# Hole lattice from crossed spacer gratings

**Conventions.** Grating $i$ ($i=1,2$) consists of straight parallel lines. Its pitch $p_i$ and its space $s_i<p_i$ are measured perpendicular to the lines. The line directions enclose the angle $A$, with $0<A\le\pi/2$. The gratings are stacked, and a hole is etched where neither grating covers the layer below. Both gratings are taken as unbounded, so densities are averages over the plane.

## Problem 1. Where the holes sit

The lines of grating 1 run along $\mathbf e_1=(1,0)$ and those of grating 2 along $\mathbf e_2=(\cos A,\sin A)$. All spaces within a grating are equal.

(a) Find the hole centres.
(b) Find the number of holes per area.
(c) Grating 2 is displaced by $\delta$ along its normal. How do the holes respond?

### Solution

(a) Unit normals to the lines are
$$\mathbf n_1=(0,1),\qquad \mathbf n_2=(\sin A,-\cos A).$$
With the origin at one hole centre, the centre lines of the spaces obey $\mathbf n_1\cdot\mathbf r=jp_1$ and $\mathbf n_2\cdot\mathbf r=kp_2$, with integers $j,k$. A hole centre lies on one centre line of each family, so
$$y=jp_1,\qquad x\sin A-y\cos A=kp_2 .$$
Solving for $x$ and collecting terms gives
$$\mathbf r_{jk}=j\,\mathbf a_1+k\,\mathbf a_2,\qquad \mathbf a_1=\frac{p_1}{\sin A}\,\mathbf e_2,\qquad \mathbf a_2=\frac{p_2}{\sin A}\,\mathbf e_1 .$$
The centres form a lattice. Its spacing along the lines of one grating is the pitch of the other grating divided by $\sin A$.

(b) The vectors $\mathbf a_1$ and $\mathbf a_2$ enclose the angle $A$, so the unit cell has the area
$$\frac{p_1}{\sin A}\,\frac{p_2}{\sin A}\,\sin A=\frac{p_1p_2}{\sin A}.$$
Each cell holds one hole. The number density is therefore
$$n=\frac{\sin A}{p_1p_2}.$$

(c) The second condition becomes $\mathbf n_2\cdot\mathbf r=kp_2+\delta$, while the first is unchanged. Every centre keeps its $y$ and moves by $\delta/\sin A$ along $\mathbf e_1$. An overlay error of this kind translates the whole lattice and leaves $n$ unchanged.

## Problem 2. Shape and size of one hole

(a) Find the area $S$ of a hole.
(b) Find its perimeter $L$.
(c) For $s_1=s_2=s$, find the diagonals and the diameter of the largest inscribed circle.

### Solution

(a) Measure $\mathbf r$ from the hole centre and set $u=\mathbf n_1\cdot\mathbf r$, $v=\mathbf n_2\cdot\mathbf r$. The hole is the region $|u|<s_1/2$, $|v|<s_2/2$. The Jacobian of the change of variables is
$$\left|\frac{\partial(u,v)}{\partial(x,y)}\right|=\left|\det\begin{pmatrix}0&1\\ \sin A&-\cos A\end{pmatrix}\right|=\sin A,$$
so $dx\,dy=du\,dv/\sin A$ and
$$S=\frac{s_1s_2}{\sin A}.$$

(b) The region is a parallelogram with sides along $\mathbf e_1$ and $\mathbf e_2$. A side along $\mathbf e_2$ crosses space 1, whose perpendicular width is $s_1$, so its length is $s_1/\sin A$. In the same way, a side along $\mathbf e_1$ has length $s_2/\sin A$. Hence
$$L=\frac{2(s_1+s_2)}{\sin A}.$$

(c) The hole is now a rhombus with side $\ell=s/\sin A$ and acute angle $A$ (a square at $A=\pi/2$). With $\sin A=2\sin(A/2)\cos(A/2)$, its diagonals are
$$2\ell\cos\frac A2=\frac{s}{\sin(A/2)},\qquad 2\ell\sin\frac A2=\frac{s}{\cos(A/2)} .$$
All four sides lie at the distance $s/2$ from the centre, so a circle of diameter $s$ touches all of them. No larger circle fits between two parallel sides a distance $s$ apart. The inscribed diameter is $s$ for every $A$, while the ratio of the diagonals is $\cot(A/2)$.

## Problem 3. What the crossing angle leaves unchanged

The pitches and spaces are held fixed while $A$ varies.

(a) Find the open fraction $f$ of the plane.
(b) The holes are etched with vertical walls to the depth $h$. Find the sidewall area per area of the plane.

### Solution

(a) The open fraction is the number of holes per area times the area of one hole:
$$f=nS=\frac{\sin A}{p_1p_2}\,\frac{s_1s_2}{\sin A}=\frac{s_1s_2}{p_1p_2}.$$
The angle cancels. A smaller $A$ gives fewer holes, and each hole is larger by the same factor.

(b) One hole has the sidewall area $hL$, so
$$g=n\,hL=\frac{2h(s_1+s_2)}{p_1p_2}.$$
This too is independent of $A$. The angle decides into how many holes a given open area and a given sidewall area are divided.

The crossing angle $A$ is varied in the plot at fixed pitches and spaces, and $n$, $S$ and $f$ are each divided by their value at perpendicular crossing. As $A$ decreases, the density falls and the hole area rises, while the open fraction stays constant.

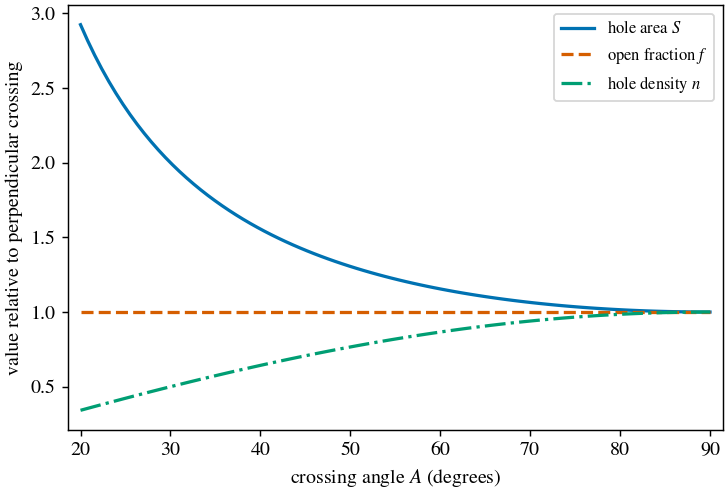

## Problem 4. Gratings made from spacers

Each grating now comes from mandrels of pitch $2p_i$ and width $m_i$. A spacer of width $w_i<p_i$ is formed on both sides of every mandrel, and the mandrels are removed. The spacers are the lines of the grating.

(a) Find the widths and centres of the spaces.
(b) Find the hole areas, their mean and the open fraction.
(c) Find the relative root-mean-square (rms) spread of the hole area and of the sidewall area per hole.

### Solution

(a) Drop the index and put a mandrel centre at 0. Removing the mandrel opens a space of width $m$ centred at 0. The next space runs from $m/2+w$ to $2p-m/2-w$. Its width is $2p-2w-m$, and its centre is at $p$.

The mean of the two widths is $s=p-w$. With $d=m-s$ the widths are $s+d$ and $s-d$, and both spaces are open if $|d|<s$. The centres are equally spaced by $p$ for any $m$. A width error common to all mandrels of a grating, with $|d|<s$, therefore changes the sizes of the holes and leaves their centres on the lattice of Problem 1.

(b) Spaces of both widths alternate in each grating. This gives four classes of holes, each with a quarter of the holes, labelled by signs $\sigma_1,\sigma_2=\pm1$:
$$S_{\sigma_1\sigma_2}=\frac{(s_1+\sigma_1d_1)(s_2+\sigma_2d_2)}{\sin A}.$$
The terms with $\sigma_1$, $\sigma_2$ and $\sigma_1\sigma_2$ average to zero, so the mean is $\bar S=s_1s_2/\sin A$. The open fraction becomes
$$f=n\bar S=\left(1-\frac{w_1}{p_1}\right)\left(1-\frac{w_2}{p_2}\right).$$
It is set by the spacer widths and the pitches. Neither the mandrel widths nor the angle enter.

(c) Let $\varepsilon_i=|d_i|/s_i$. The average of $(1+\sigma_i\varepsilon_i)^2$ over the two signs is $1+\varepsilon_i^2$, and the signs are independent. Hence
$$\frac{\Delta S}{\bar S}=\sqrt{(1+\varepsilon_1^2)(1+\varepsilon_2^2)-1}.$$
The sidewall area of a hole is $2h(s_1+s_2+\sigma_1d_1+\sigma_2d_2)/\sin A$. Its mean is $h\bar L=2h(s_1+s_2)/\sin A$, and its relative spread is
$$\frac{\Delta L}{\bar L}=\frac{\sqrt{d_1^2+d_2^2}}{s_1+s_2}.$$
For two identical gratings these become $\varepsilon\sqrt{2+\varepsilon^2}$ and $\varepsilon/\sqrt2$. Their ratio is $\sqrt{4+2\varepsilon^2}$, so for $\varepsilon>0$ the hole area spreads more than twice as much as the sidewall area.

## Problem 5. The angle that gives six equal neighbours

Let $p_1=p_2=p$.

(a) For which $A$ are $\mathbf a_1$, $\mathbf a_2$ and $\mathbf a_1-\mathbf a_2$ equally long?
(b) Show that each hole then has six nearest neighbours.
(c) Compare the density with that of a perpendicular crossing, first at equal pitch and then at equal nearest-neighbour distance $D$.

### Solution

(a) The lattice vectors have length $p/\sin A$. Their difference is the short diagonal of a rhombus, which follows from Problem 2(c) with $s$ replaced by $p$:
$$|\mathbf a_1-\mathbf a_2|=\frac{p}{\cos(A/2)}.$$
Equal lengths require $\sin A=\cos(A/2)$, or $2\sin(A/2)=1$. In the range $0<A\le\pi/2$ this gives $A=\pi/3$.

(b) At $A=\pi/3$, with $D=p/\sin A=2p/\sqrt3$,
$$|j\mathbf a_1+k\mathbf a_2|^2=D^2(j^2+jk+k^2).$$
The bracket is a positive integer unless $j=k=0$, so the shortest distance is $D$. Writing the bracket as $(j+k/2)^2+3k^2/4$ shows that it equals 1 for $(j,k)=\pm(1,0),\ \pm(0,1),\ \pm(1,-1)$ and for no other pair. These are six neighbours, and the lattice is triangular.

(c) At equal pitch, the density ratio of the triangular to the square lattice is $\sin(\pi/3)=\sqrt3/2$. At equal $D$, the triangular lattice has $p=D\sqrt3/2$ and
$$n=\frac{\sqrt3/2}{p^2}=\frac{2}{\sqrt3\,D^2},$$
while the square lattice has $p=D$ and $n=1/D^2$. The ratio is now $2/\sqrt3$. The oblique crossing loses density at a fixed pitch and gains it at a fixed neighbour distance.

## Problem 6. A capacitor array

A mould for memory capacitors is patterned by two identical spacer gratings of pitch 36 nm crossed at 60°. The model assumes a spacer width of 18 nm, a mandrel width of 20 nm, vertical holes of depth 1000 nm and an overlay error of 3 nm along the normal of grating 2.

(a) Find the neighbour distance, the density, the mean hole area and the open fraction. Compare them with a crossing at 90° of the same gratings.
(b) Find the hole classes and their spread.
(c) Find the mean sidewall area per hole and the displacement caused by the overlay error.

### Solution

(a) The mean space is $s=p-w=$ 18 nm. The formulas $D=p/\sin A$, $n=\sin A/p^2$, $\bar S=s^2/\sin A$, $f=n\bar S$ and $g=4hs/p^2$ give:

| Quantity | 60° crossing | 90° crossing |
|---|---|---|
| Neighbour distance $D$ (nm) | 41.6 | 36 |
| Density $n$ (cm$^{-2}$) | 6.68 × 10¹⁰ | 7.72 × 10¹⁰ |
| Mean hole area $\bar S$ (nm$^2$) | 374 | 324 |
| Open fraction $f$ | 0.250 | 0.250 |
| Sidewall area per plane area $g$ | 55.6 | 55.6 |

The last two rows agree between the columns, as Problem 3 requires. The oblique crossing gives the triangular lattice of Problem 5. A square lattice with the same neighbour distance of 41.6 nm would have a density of 5.79 × 10¹⁰ cm$^{-2}$, which is lower than that of the triangular lattice.

A hole whose two spaces both have the mean width is a rhombus with diagonals of 36 nm and 20.8 nm. Its inscribed circle has a diameter of 18 nm.

(b) The mandrel width differs from the mean space by $d=m-s=$ 2 nm. The spaces alternate between 20 nm and 16 nm, which gives these classes:

| Spaces meeting at the hole | Share of holes | Area (nm$^2$) |
|---|---|---|
| wide and wide | 1/4 | 462 |
| wide and narrow | 1/2 | 370 |
| narrow and narrow | 1/4 | 296 |

The two mixed classes have equal areas because the gratings are identical. The relative rms spread is 15.8 % for the hole area and 7.86 % for the sidewall area per hole. The hole centres remain on the triangular lattice.

(c) The mean sidewall area per hole is
$$h\bar L=\frac{4hs}{\sin A},$$
which equals 8.31 × 10⁴ nm$^2$. The overlay error moves all holes together by $\delta/\sin A=$ 3.46 nm along the lines of grating 1. It changes neither the hole areas nor the density.

The array thus has $n=$ 6.68 × 10¹⁰ holes per cm$^2$ and an open fraction of 0.250. The density follows from the pitch and the angle. The open fraction follows from the pitch and the assumed spacer width, and it would be the same at any other crossing angle in the stated range.